# Approximations A and A′ in F12 theory: limits and scaling

## Premises and result

Hartree atomic units; real orbitals; closed shell. Occupied orbitals $i,\dots,n$ are canonical, $a$ is a virtual of the basis, and $\alpha$ lies in the complement of the basis. $O$ and $V$ project on occupied and virtual orbitals.

$$Q_{12}=(1-O_1)(1-O_2)-V_1V_2,\qquad F_{12}=F_1+F_2,\qquad F=T+v+J-K$$

- GBC: $F_{i\alpha}=0$. EBC: $F_{a\alpha}=0$.
- With $F_{ia}=0$, these give $[F,O]=[F,V]=0$, hence $[F_{12},Q_{12}]=0$ and $F|m\rangle=\varepsilon_m|m\rangle$.

Let $f(r_{12})$ be the correlation factor and $X_{kl,mn}=\langle kl|fQ_{12}f|mn\rangle$. Move $F_{12}$ to the right through $f$, then to the left, and average. The local $v$ and $J$ commute with $f$:

$$B^{(ij)}_{kl,mn}=\langle kl|fQ_{12}(F_{12}-\varepsilon_i-\varepsilon_j)f|mn\rangle=\mathrm{sym}\,\langle kl|fQ_{12}[T_{12}-K_{12},f]|mn\rangle+\Delta\,X_{kl,mn}$$

$$\Delta=\tfrac12(\varepsilon_k+\varepsilon_l+\varepsilon_m+\varepsilon_n)-\varepsilon_i-\varepsilon_j$$

Here sym is half the sum of the element and its transpose.

- **A′** drops $[K_{12},f]$.
- **A** also drops $\Delta X$.
- Diagonal ansatz: $kl$ and $mn$ are $ij$ or $ji$, so $\Delta=0$ and A = A′.

## Dimensions

$f$ is a length, so $X\sim$ length². The kinetic term $B_T$ scales as $\hbar^2/m_e$ and the shift term as energy × length². The comparison is therefore between energies:

$$\kappa=B_T/X,\qquad \Delta,\qquad \chi=B_K/X,$$

where $B_K$ is the term with $-[K_{12},f]$.

## A solvable kernel

Take a uniform electron gas with Fermi momentum $k_F$, plane waves up to $\Lambda\ge k_F$ as the basis, and the generator $k=l=m=n=0$ (zero momentum). $F$ is diagonal in momentum, so GBC and EBC hold. $Q_{12}$ keeps the pairs $(\mathbf q,-\mathbf q)$ with $q>\Lambda$.

For $f=-e^{-\gamma r}/\gamma$ the transform is $-8\pi/(q^2+\gamma^2)^2$. Each pair has kinetic energy $q^2$, so $\kappa$ is the mean of $q^2$ over $q>\Lambda$ with weight $q^2/(q^2+\gamma^2)^4$. With $u=\Lambda/q$ and $t=\gamma^2/\Lambda^2$:

$$\kappa=\Lambda^2\,\frac{\int_0^1u^2(1+tu^2)^{-4}du}{\int_0^1u^4(1+tu^2)^{-4}du}$$

**Large basis, $\Lambda\gg\gamma$.** Expand $(1+tu^2)^{-4}=1-4tu^2+\dots$:

$$\kappa=\tfrac53\Lambda^2\,\frac{1-\frac{12}{5}t+\dots}{1-\frac{20}{7}t+\dots}=\tfrac53\Lambda^2+\tfrac{16}{21}\gamma^2+\dots$$

**Short-ranged factor, $\gamma\gg\Lambda$.** Over all $q$, the integrals for $B_T$ and $X$ are $\pi/(32\gamma^3)$ and $\pi/(32\gamma^5)$. Removing $q<\Lambda$ costs $X$ the amount $\Lambda^3/(3\gamma^8)$, and $B_T$ a term of order $\Lambda^5$:

$$\kappa=\gamma^2\left(1+\frac{32}{3\pi}\frac{\Lambda^3}{\gamma^3}+\dots\right)$$

The leading forms cross at $\Lambda/\gamma=\sqrt{3/5}$.

## Exchange: what A′ drops

The commutator gives $2[K(0)-K(q)]$ per pair, with $K(0)=2k_F/\pi$. For $q\ge k_F$,

$$K(q)=\frac{1}{\pi q}\int_0^{k_F}k\ln\frac{q+k}{q-k}\,dk=\frac{2k_F^3}{3\pi q^2}+\dots$$

Expanding the logarithm shows that $K(q)$ is positive and decreasing, with $K(k_F)=k_F/\pi$. Hence

$$\frac{2k_F}{\pi}\le\chi<\frac{4k_F}{\pi}$$

up to the edge $k_F=\Lambda$. For $\Lambda\gg\gamma,k_F$ the mean of $q^{-2}$ is $5/(7\Lambda^2)$, so

$$\chi=\frac{4k_F}{\pi}\left(1-\frac{5k_F^2}{21\Lambda^2}+\dots\right)$$

At fixed $k_F$ and $\Delta$, both dropped terms fall as $\Lambda^{-2}$ relative to $B_T$. They exchange rank at $|\Delta|=\chi$.

## Shift: what separates A from A′

For one generator with coupling $V_c\ne0$, minimise $c^2B+2cV_c$. For $B>0$ the energy is $-V_c^2/B$, so

$$\frac{E_{A'}}{E_A}=\frac{1}{1+\Delta/\kappa}$$

- $|\Delta|\ll\kappa$: $1-\Delta/\kappa+\dots$
- $\Delta\gg\kappa$: $(\kappa/\Delta)(1-\kappa/\Delta+\dots)$
- $\Delta\to-\kappa$ from above: the ratio diverges. For $\Delta<-\kappa$, A′ has no minimum.

The crossover is $|\Delta|=\kappa$.

## Numbers: H₂O, core and valence correlated

The model combines the gas kernel with separately chosen levels; its results are not computed H₂O integrals. Assumed levels: core $\varepsilon_c=-$20, inner valence $\varepsilon_s=-$1.3, outer valence $\varepsilon_p=-$0.5 $E_h$. Assumed kernel: $\gamma=$ 1.4, $\Lambda=$ 10, $k_F=$ 2 $a_0^{-1}$.

Then $\kappa=$ 168 $E_h$ and $\chi=$ 2.52 $E_h$.

| Generator $kl=mn$ | Pair $ij$ | $\Delta/E_h$ | $E_{A'}/E_A$ |
|---|---|---|---|
| $cc$ | $pp$ | −39 | 1.30 |
| $ss$ | $pp$ | −1.60 | 1.01 |
| $pp$ | $cc$ | 39 | 0.812 |
| $ij$ | $ij$ | 0 | 1 |

The exchange energy $\chi$ exceeds $|\Delta|$ for $ss\to pp$ and lies below it for $cc\to pp$. Freezing the core removes the first and third rows.

For $cc\to pp$, setting $\kappa=-\Delta$ in the large-basis form gives

$$\Lambda_*=\sqrt{\tfrac35\left(|\Delta|-\tfrac{16}{21}\gamma^2\right)},$$

which is 4.74 $a_0^{-1}$. Since $\kappa$ grows with $\Lambda$, A′ with this generator has a minimum above this crossover and none below it. The diagonal ansatz has $\Delta=0$ and no such crossover.

How large must the basis cutoff be for A′ to keep a minimum with the $cc\to pp$ generator? The plot shows $\kappa$ and $\chi$ against $\Lambda$ at fixed $\gamma=$ 1.4 $a_0^{-1}$ and $k_F=$ 2 $a_0^{-1}$, with horizontal lines at $|\Delta|$ for the assumed levels. The kinetic energy $\kappa$ rises through $|\Delta|=$ 39 $E_h$ at $\Lambda_*$, where the minimum appears, while $\chi$ stays between the two shift energies over the whole range shown.

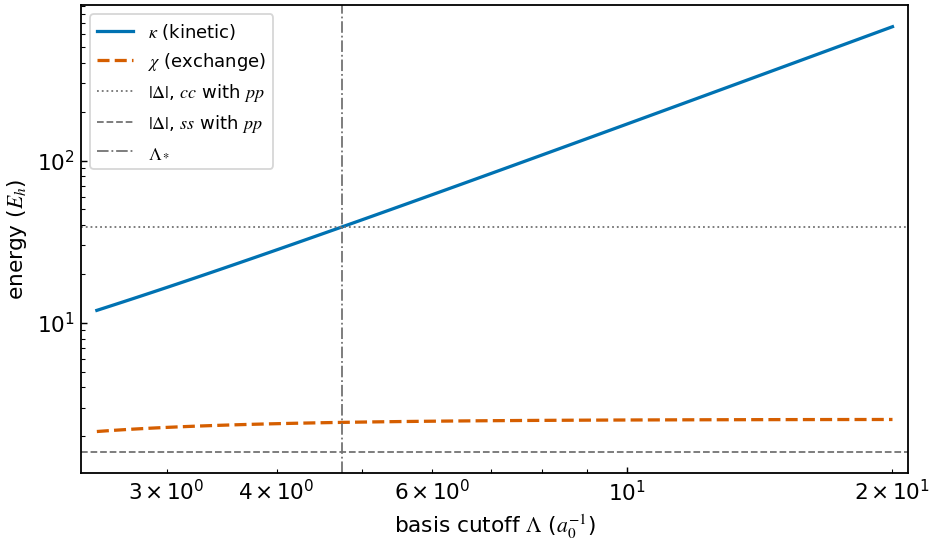

